# Countercurrent precursor flow in spatial ALD: limits and scaling

## Problem

A substrate moves at speed $U$ through the precursor zone $0\le x\le L$ of a spatial atomic layer deposition reactor. It enters bare, with $N_s$ reactive sites per unit area. Its coverage is $\theta(x)$, and its exit coverage is $q=\theta(L)$. Carrier gas passes over it with a net volumetric flow $F>0$ per unit width and enters with the precursor number density $c_0$. In **co-flow** the gas enters at $x=0$; in **counterflow** it enters at $x=L$.

The following premises fix the range of validity.

1. The zone is steady and isothermal, and the precursor is dilute, so that $F$ is constant.
2. The precursor density $c(x)$ is uniform across the gap. It is carried along $x$ by the flow, without axial diffusion.
3. Uptake is irreversible and self-limiting. One molecule fills one site, and the flux to the surface is $J=kc(1-\theta)$, with a constant velocity $k$.
4. No precursor is lost to other surfaces or by decomposition, and by-products block no sites.

Find (a) the dimensionless groups, (b) the length needed for a given coverage in each arrangement, (c) the limits of short and long zones, (d) the limits of rich and lean supply, (e) the behaviour at stoichiometric supply, (f) the width of the near-stoichiometric regime, (g) the effect of a transport resistance across the gap, and (h) numbers for a model hafnium amide.

## (a) Dimensional analysis

Let $\sigma=+1$ for co-flow and $\sigma=-1$ for counterflow. The balances of sites and molecules are

$$N_sU\frac{d\theta}{dx}=kc(1-\theta),\qquad \sigma F\frac{dc}{dx}=-kc(1-\theta).\tag{1}$$

These equations keep their form when independent units are chosen for length along the zone ($\mathsf X$), length across the gap ($\mathsf Z$), time ($\mathsf T$) and molecules per unit width ($\mathsf N$). The six parameters then have the following dimensions.

| $L$ | $U$ | $N_s$ | $k$ | $c_0$ | $F$ |
|---|---|---|---|---|---|
| $\mathsf X$ | $\mathsf{X/T}$ | $\mathsf{N/X}$ | $\mathsf{Z/T}$ | $\mathsf{N/(XZ)}$ | $\mathsf{XZ/T}$ |

Each of the first four brings in a new unit, so four are independent. By Buckingham's theorem $q$ depends on two groups. Introduce the lengths

$$\ell_s=\frac{N_sU}{kc_0},\qquad \ell_g=\frac{F}{k}.$$

By (1), the vacant fraction falls by a factor $e$ over $\ell_s$ in undepleted gas, and the precursor density falls by a factor $e$ over $\ell_g$ above a bare surface. The groups are

$$D=\frac{L}{\ell_s}=\frac{kc_0L}{N_sU},\qquad r=\frac{\ell_s}{\ell_g}=\frac{N_sU}{Fc_0}.\tag{2}$$

The Damköhler number $D$ is the scaled length of the zone. The ratio $r$ compares the sites carried in with the molecules carried in, and $r=1$ is stoichiometric supply.

Integrating (1) over the zone gives $F(c_0-c_{\rm out})=N_sUq$ for both directions. The fraction of the precursor used is therefore $\eta=rq$. Neither $q$ nor $\eta$ can exceed 1, so the coverage has the ceiling

$$q_{\max}=\min(1,1/r).$$

Throughout, write

$$\varepsilon=1-q,\qquad \Lambda=\ln\frac1{1-q},\qquad \delta=1-r.$$

## (b) Length needed for a given coverage

With $s=x/\ell_s$ and $\gamma=c/c_0$, the balances become $d\theta/ds=\gamma(1-\theta)$ and $d\gamma/ds=-\sigma r\gamma(1-\theta)$. Hence $\gamma+\sigma r\theta$ is constant. Fresh gas, $\gamma=1$, meets $\theta=0$ in co-flow and $\theta=q$ in counterflow, which gives

$$\gamma_{\rm co}=1-r\theta,\qquad \gamma_{\rm ct}=1-r(q-\theta).\tag{3}$$

Separating the variables,

$$D=\int_0^q\frac{d\theta}{(1-\theta)\,\gamma(\theta)}.\tag{4}$$

For counterflow the partial fractions are

$$\frac1{(1-\theta)(1-rq+r\theta)}=\frac1{1+r-rq}\left[\frac1{1-\theta}+\frac r{1-rq+r\theta}\right].$$

The two terms in the bracket integrate to $-\ln(1-q)$ and $-\ln(1-rq)$, so

$$\boxed{D_{\rm ct}=\frac{kc_0L}{N_sU}=\frac1{1+r-rq}\,\ln\frac1{(1-q)(1-rq)}}\tag{5}$$

For co-flow with $r\ne1$ the integrand is $[1/(1-\theta)-r/(1-r\theta)]/(1-r)$, and

$$D_{\rm co}=\frac1{1-r}\ln\frac{1-rq}{1-q},\qquad\text{or}\qquad \varepsilon=\frac{\delta}{e^{\delta D}-r}.\tag{6}$$

Three properties follow.

**Uniqueness.** Raising $q$ lengthens the interval in (4) and does not lower the integrand. Each $D$ thus rises monotonically from zero, and it diverges at $q_{\max}$. A given length therefore yields one exit coverage.

**Ordering.** The functions $f(\theta)=1/(1-\theta)$ and $g(\theta)=1/(1-r\theta)$ both increase for $r>0$. Averaging (4) with its image under $\theta\to q-\theta$ gives

$$D_{\rm co}-D_{\rm ct}=\frac12\int_0^q[f(\theta)-f(q-\theta)]\,[g(\theta)-g(q-\theta)]\,d\theta.$$

The two brackets have the same sign. The **advantage** $A=D_{\rm co}/D_{\rm ct}$ therefore exceeds 1 for all $r>0$ and $0<q<q_{\max}$.

**Exchange symmetry.** Substitution shows that (5) and (6) are preserved by

$$(r,\;q,\;D)\;\to\;(1/r,\;rq,\;rD).\tag{7}$$

This map exchanges sites with molecules, $q$ with $\eta$, and $\ell_s$ with $\ell_g$. It turns each result for $r<1$ into one for $r>1$.

## (c) Short and long zones

### Small $D$

For $q\ll1$ and $rq\ll1$, expand the integrand of (4) to second order and integrate:

$$D_{\rm ct}=q+\frac{1+r}2q^2+\frac{2+r+2r^2}6q^3+\dots$$

$$D_{\rm co}=q+\frac{1+r}2q^2+\frac{1+r+r^2}3q^3+\dots$$

A series $D=q+a_2q^2+a_3q^3$ has the inverse $q=D-a_2D^2+(2a_2^2-a_3)D^3+\dots$, so

$$q_{\rm ct}=D-\frac{1+r}2D^2+\frac{1+5r+r^2}6D^3+\dots,\qquad q_{\rm ct}-q_{\rm co}=\frac r6D^3+\dots\tag{8}$$

The leading term is uptake on a bare surface from undepleted gas. The first correction adds site filling and gas depletion, and is the same for both directions. The direction first enters at third order.

The second term of (8) equals the first at $D=2/(1+r)$. The short-zone regime thus ends near

$$L=\frac{2\ell_s\ell_g}{\ell_s+\ell_g},$$

the harmonic mean of the two lengths.

### Large $D$ with $r<1$

Equation (5) can be written

$$\varepsilon\,(\delta+r\varepsilon)=e^{-D}\,e^{-rD\varepsilon}.\tag{9}$$

It implies $\varepsilon<\varepsilon_0$, where $\varepsilon_0=e^{-D}/\delta$, so $D\varepsilon\to0$ at fixed $r$. One iteration of (9) and the geometric series for (6) give

$$\varepsilon_{\rm ct}=\varepsilon_0\left[1-r\varepsilon_0\left(D+\frac1\delta\right)+\dots\right],\qquad \varepsilon_{\rm co}=\delta e^{-\delta D}\left[1+re^{-\delta D}+\dots\right].\tag{10}$$

The exit vacancy decays with zone length on the scale $\ell_s$ in counterflow and $\ell_s/\delta$ in co-flow. Equation (3) gives the reason: the last vacant sites meet gas at $\gamma=1$ in counterflow and at $\gamma\to\delta$ in co-flow.

### Large $D$ with $r>1$

The precursor now runs out before the sites do. Applying (7) to the leading terms of (10) gives the unused fraction:

$$1-\eta_{\rm ct}\simeq\frac{e^{-rD}}{1-1/r},\qquad 1-\eta_{\rm co}\simeq\left(1-\frac1r\right)e^{-(r-1)D}.$$

The decay lengths are $\ell_g$ and $\ell_g/(1-1/r)$. The co-flow decay length thus diverges as $r\to1$ from either side, while the counterflow one stays finite.

## (d) Rich and lean supply

### Small $r$ at fixed coverage

Insert $1/\gamma_{\rm ct}=1+r(q-\theta)+\dots$ and $1/\gamma_{\rm co}=1+r\theta+\dots$ into (4):

$$D_{\rm ct}=\Lambda+r\,(q-\varepsilon\Lambda)+O(r^2),\qquad D_{\rm co}=\Lambda+r\,(\Lambda-q)+O(r^2).\tag{11}$$

At $r=0$ both reduce to the undepleted law $q=1-e^{-D}$. Since $\gamma\le1$, the value $\Lambda$ is a lower bound on $D$ for either arrangement.

The corrections behave differently at high coverage. As $q\to1$, the counterflow coefficient $q-\varepsilon\Lambda$ tends to 1, whereas the co-flow coefficient grows as $\Lambda-1$.

### Large $r$ at fixed utilisation

A fixed coverage cannot be held as $r\to\infty$, because $q<1/r$. Hold $\eta$ fixed instead, and let $\Lambda_\eta=-\ln(1-\eta)$. The map (7) turns (11) into

$$\frac{L_{\rm ct}}{\ell_g}=\Lambda_\eta+\frac{\eta-(1-\eta)\Lambda_\eta}{r}+O(r^{-2}),\qquad \frac{L_{\rm co}}{\ell_g}=\Lambda_\eta+\frac{\Lambda_\eta-\eta}{r}+O(r^{-2}).$$

The leading term is $\eta=1-e^{-kL/F}$, the absorption of precursor by a bare surface. The advantage $A$ tends to 1 in both supply limits, because in each of them one of the two factors in the rate $\gamma(1-\theta)$ is constant along the zone.

## (e) Stoichiometric supply

At $r=1$ the co-flow integrand of (4) is $1/(1-\theta)^2$. Together with (5) this gives

$$\boxed{D_{\rm ct}=\frac{2}{2-q}\ln\frac1{1-q},\qquad D_{\rm co}=\frac q{1-q}}\tag{12}$$

For $\varepsilon\to0$,

$$D_{\rm ct}=2\Lambda\,(1-\varepsilon+\dots),\qquad D_{\rm co}=\frac1\varepsilon-1.$$

**The counterflow length grows as $\ln[1/(1-q)]$ and the co-flow length as $1/(1-q)$.** In this limit a tenfold reduction of the vacancy adds $2\ell_s\ln10$ to the counterflow zone and multiplies the co-flow zone by ten. The inverse relations for large $D$, from (9) and (12), are

$$\varepsilon_{\rm ct}=e^{-D/2}\left[1-\frac D2e^{-D/2}+\dots\right],\qquad \varepsilon_{\rm co}=\frac1{1+D}=\frac1D-\frac1{D^2}+\dots\tag{13}$$

**Origin of the two laws.** In co-flow $d\theta/ds=(1-\theta)^2$. Sites and molecules become scarce at the same end, and the rate there is $\varepsilon^2$. In counterflow $d\theta/ds=(1-\theta)(\varepsilon+\theta)$, which is solved by

$$\theta(s)=\frac q2+\frac{1+\varepsilon}2\tanh\left[\frac{1+\varepsilon}2\left(s-\frac{D_{\rm ct}}2\right)\right].$$

The reaction forms a front centred in the zone. Molecules are scarce where the substrate enters and sites are scarce where it leaves, and the rate at each end is $\varepsilon$. Each half of the front takes the scaled length $\Lambda/(1+\varepsilon)$, which accounts for the factor 2 in (12).

**Crossover in coverage.** With $\varepsilon=e^{-\Lambda}$, the ratio of the two lengths is

$$A=\frac{1-\varepsilon^2}{2\varepsilon\Lambda}=\frac{\sinh\Lambda}{\Lambda}.\tag{14}$$

It starts as $1+\Lambda^2/6$ and grows as $e^\Lambda/(2\Lambda)$ for large $\Lambda$. Define the crossover by $A=2$. It lies at $\Lambda$ = 2.18, that is, at $q$ = 0.887. Above this coverage counterflow needs less than half the co-flow length.

The plot below shows the two lengths (12) at $r=1$ against the exit vacancy, on logarithmic axes, together with the undepleted lower bound $\Lambda$. The curves nearly coincide at low coverage, on the right, but toward small $\varepsilon$ the co-flow length rises as $1/\varepsilon$ while the counterflow length stays below twice the bound. At $\varepsilon$ = 0.001, far to the left of the marked crossover, co-flow needs $D$ = 999 and counterflow only 13.8.

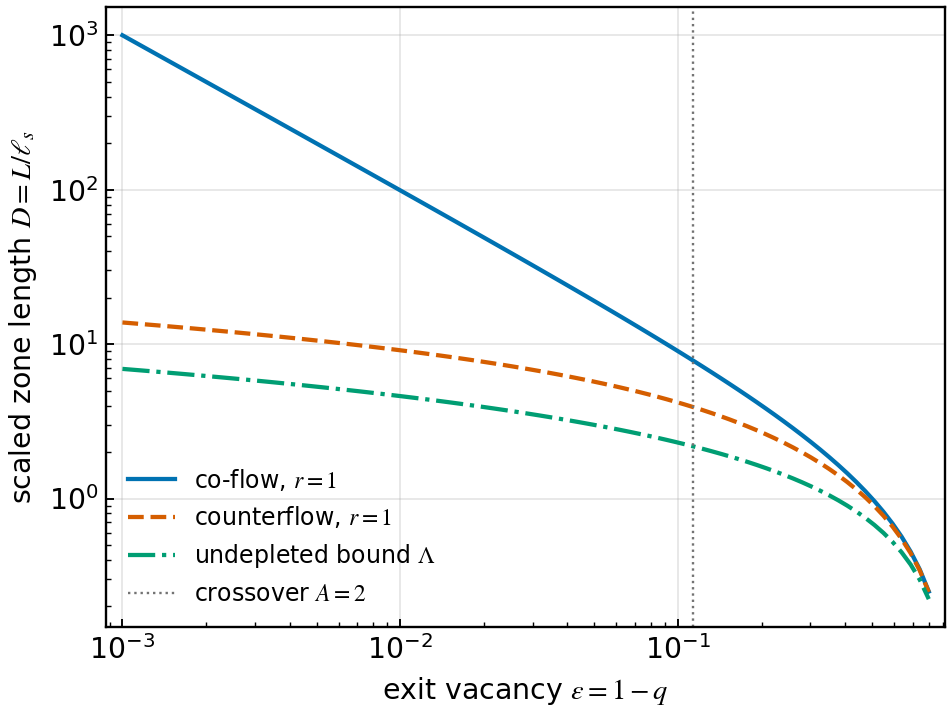

## (f) Width of the near-stoichiometric regime

### Fixed coverage

Define $y=\delta q/\varepsilon$, so that $1-rq=\varepsilon(1+y)$. Equations (5) and (6) become, without approximation,

$$D_{\rm ct}=\frac{2\Lambda-\ln(1+y)}{1+r\varepsilon},\qquad D_{\rm co}=\frac q\varepsilon\,\frac{\ln(1+y)}{y}.\tag{15}$$

The departure from stoichiometry is therefore measured against $\varepsilon/q$. There are three regimes.

**For $|y|\ll1$** the stoichiometric laws (12) hold at leading order. Expanding (15) gives $D=D|_{r=1}\,[1+S\,(r-1)+\dots]$, with the sensitivities

$$S_{\rm ct}=\frac q{2\varepsilon\Lambda}-\frac\varepsilon{1+\varepsilon},\qquad S_{\rm co}=\frac q{2\varepsilon}.\tag{16}$$

As $q\to1$, counterflow is less sensitive to a change of gas flow by the factor $\Lambda$.

**For $y\gg1$** the excess of precursor exceeds the remaining vacancy, and $1+y\simeq\delta/\varepsilon$. Then

$$D_{\rm ct}\simeq\Lambda+\ln\frac1\delta,\qquad D_{\rm co}\simeq\frac1\delta\left(\Lambda-\ln\frac1\delta\right).$$

These invert the leading terms of (10). As $q\to1$ at fixed $r<1$, the advantage tends to $1/\delta$. The crossover from the stoichiometric regime lies at $y=1$, which for $q>1/2$ is

$$r_\times=2-\frac1q.$$

**For $y\to-1$** the supply approaches the limit $r=1/q$, at which every molecule is needed. Put $W=-\ln(1+y)$. Since $1+r\varepsilon\to1/q$,

$$D_{\rm ct}\simeq q\,(W+2\Lambda),\qquad D_{\rm co}\simeq\frac q\varepsilon W,\qquad A\simeq\frac1\varepsilon\,\frac{W}{W+2\Lambda}.$$

Both lengths diverge logarithmically, and their ratio tends to $1/\varepsilon$.

### Fixed length

Now compare the coverages that the two arrangements reach in the same long zone. Let $D\to\infty$ with $z=\delta D$ fixed. Equation (6) gives $\varepsilon_{\rm co}\simeq z/[D(e^z-1)]$. For $z<0$ the ceiling is $q_{\max}\simeq1+z/D$. The two signs of $z$ combine into

$$q_{\max}-q_{\rm co}=\frac1D\,\frac{|z|}{e^{|z|}-1}+O(D^{-2}).$$

For counterflow, (9) gives $(1-q)(1-rq)\le e^{-D}$. The smaller of the two factors is then at most $e^{-D/2}$, so $q_{\max}-q_{\rm ct}\le e^{-D/2}$ for every $r$. This shortfall vanishes faster than any power of $1/D$, and the gain in coverage is

$$q_{\rm ct}-q_{\rm co}=\frac1D\,\frac{|z|}{e^{|z|}-1}+O(D^{-2}).\tag{17}$$

At leading order the gain peaks at $r=1$ with height $1/D$. It falls to half that height at $|1-r|=z_h/D$, where $z_h$ = 1.26 solves $z/(e^z-1)=1/2$. This is the near-stoichiometric advantage.

Counterflow has its own, narrower crossover. Its asymptotes $e^{-D}/\delta$ in (10) and $e^{-D/2}$ in (13) meet at $\delta=e^{-D/2}$.

## (g) Transport resistance across the gap

Relax the uniformity in premise 2. Let $c$ be the flow-weighted mean density and $c_w$ the density at the surface. Take a constant mass-transfer coefficient $k_m$, the same for both directions, so that $J=k_m(c-c_w)=kc_w(1-\theta)$. Eliminating $c_w$ gives

$$J=\frac{kc\,(1-\theta)}{1+B(1-\theta)},\qquad B=\frac k{k_m}.$$

The ratio $B$ is a third dimensionless group. Equation (3) is unchanged, since it expresses conservation of molecules. The integrand of (4) gains the term $B/\gamma$. The two profiles in (3) are mirror images under $\theta\to q-\theta$, so this term has the same integral for both:

$$D(B)=D(0)+\frac Br\ln\frac1{1-rq}.\tag{18}$$

The resistance adds the same length to both arrangements and leaves their difference unchanged. At $r=1$ the added term is $B\Lambda$, and

$$A(B)-1=\frac{A(0)-1}{1+B/B_\times},\qquad B_\times=\frac2{2-q}.\tag{19}$$

For $B\ll B_\times$ the excess $A-1$ is reduced by the factor $1-B/B_\times+\dots$. For $B\gg B_\times$ it falls as $[A(0)-1]B_\times/B$. At the crossover $B=B_\times$ half of the excess remains. Since $D_{\rm ct}=(B_\times+B)\Lambda$ and $D_{\rm co}=[A(0)B_\times+B]\Lambda$, both lengths tend to $(F/k_m)\Lambda$, which is independent of $k$, for $B\gg A(0)B_\times$.

## (h) Numbers for a model hafnium amide

Take the molecular mass of $\mathrm{Hf[N(CH_3)_2]_4}$, $m$ = 354.8 amu. The conditions are a temperature $T$ = 500 K, an inlet partial pressure $p$ = 10 Pa and a speed $U$ = 5 cm/s, with $r$ = 1 and the target $q$ = 0.9.

Assume a site density $N_s$ = 3 nm⁻² and a sticking probability $\beta$ = 0.0001 on a vacant site. The dimensional results belong to this model.

For an ideal gas with a Maxwell distribution at the surface, $c_0=p/(k_BT)$, $\bar v=\sqrt{8k_BT/(\pi m)}$ and $k=\beta\bar v/4$. Hence $c_0$ = 1.45 × 10²¹ m⁻³, $\bar v$ = 173 m/s and $k$ = 4.32 mm/s. Stoichiometric supply requires $F=N_sU/c_0$ = 1.04 cm²/s, and then $\ell_s=\ell_g$ = 24.0 mm.

### Lengths at the target

Equations (12) and (16), with $B=0$, give the following values.

| Quantity | Counterflow | Co-flow |
|---|---|---|
| $D$ | 4.19 | 9 |
| $L$ (mm) | 100 | 216 |
| Exposure time $L/U$ (s) | 2.01 | 4.32 |
| Utilisation $\eta$ | 0.900 | 0.900 |
| Sensitivity $S$ | 1.86 | 4.50 |

The advantage is $A$ = **2.15**, a value independent of the assumed $N_s$ and $\beta$. The target lies above the crossover coverage of part (e). The undepleted lower bound on the length is $\ell_s\Lambda$ = 55.2 mm.

By (2), at fixed $L$, $c_0$, $r$ and $q$, counterflow permits a substrate speed $A$ times that of co-flow, with $F$ raised in proportion. At the present $F$ and $c_0$, neither arrangement reaches the target at any length once $U$ reaches $Fc_0/(qN_s)$ = 5.56 cm/s.

### Dependence on the target at $r=1$

| $q$ | $D_{\rm ct}$ | $D_{\rm co}$ | $A$ |
|---|---|---|---|
| 0.5 | 0.924 | 1 | 1.08 |
| 0.9 | 4.19 | 9 | 2.15 |
| 0.99 | 9.12 | 99 | 10.9 |
| 0.999 | 13.8 | 999 | 72.4 |

### Dependence on the supply at $q$ = 0.9

Here $r$ is varied through $F$, so $\ell_s$ stays fixed.

| $r$ | $y$ | $D_{\rm ct}$ | $D_{\rm co}$ | $A$ |
|---|---|---|---|---|
| 0.1 | 8.10 | 2.37 | 2.45 | 1.03 |
| 0.5 | 4.50 | 2.76 | 3.41 | 1.23 |
| 0.889 | 1 | 3.59 | 6.24 | 1.74 |
| 1 | 0 | 4.19 | 9 | 2.15 |
| 1.1 | −0.900 | 6.22 | 23.0 | 3.70 |

For the first row, the expansions (11) give 2.37 in counterflow and 2.44 in co-flow. The window $|y|<1$ runs from $r$ = 0.889 to the supply limit $r$ = 1.11, where $A$ tends to 10.

### Co-flow in the counterflow length

In a zone of 100 mm, co-flow at $r=1$ reaches $q=D/(1+D)$ = 0.807. To reach the target in that length, (6) requires $r$ = 0.671, a gas flow 1.49 times as large, and the utilisation drops to 0.604. The precursor leaving unused per unit substrate area is $N_s(1/r-q)$. It is then 5.89 times that of counterflow.

### Effect of the transport resistance

With an assumed $k_m$ = 0.2 m/s, the third group is $B$ = 0.0216, below the crossover $B_\times$ = 1.82. By (18) each zone lengthens by 1.19 mm, and by (19) the advantage becomes 2.14. At this $k_m$ the model reaches $B_\times$ at a sticking probability of 0.00842, where the advantage is 1.57.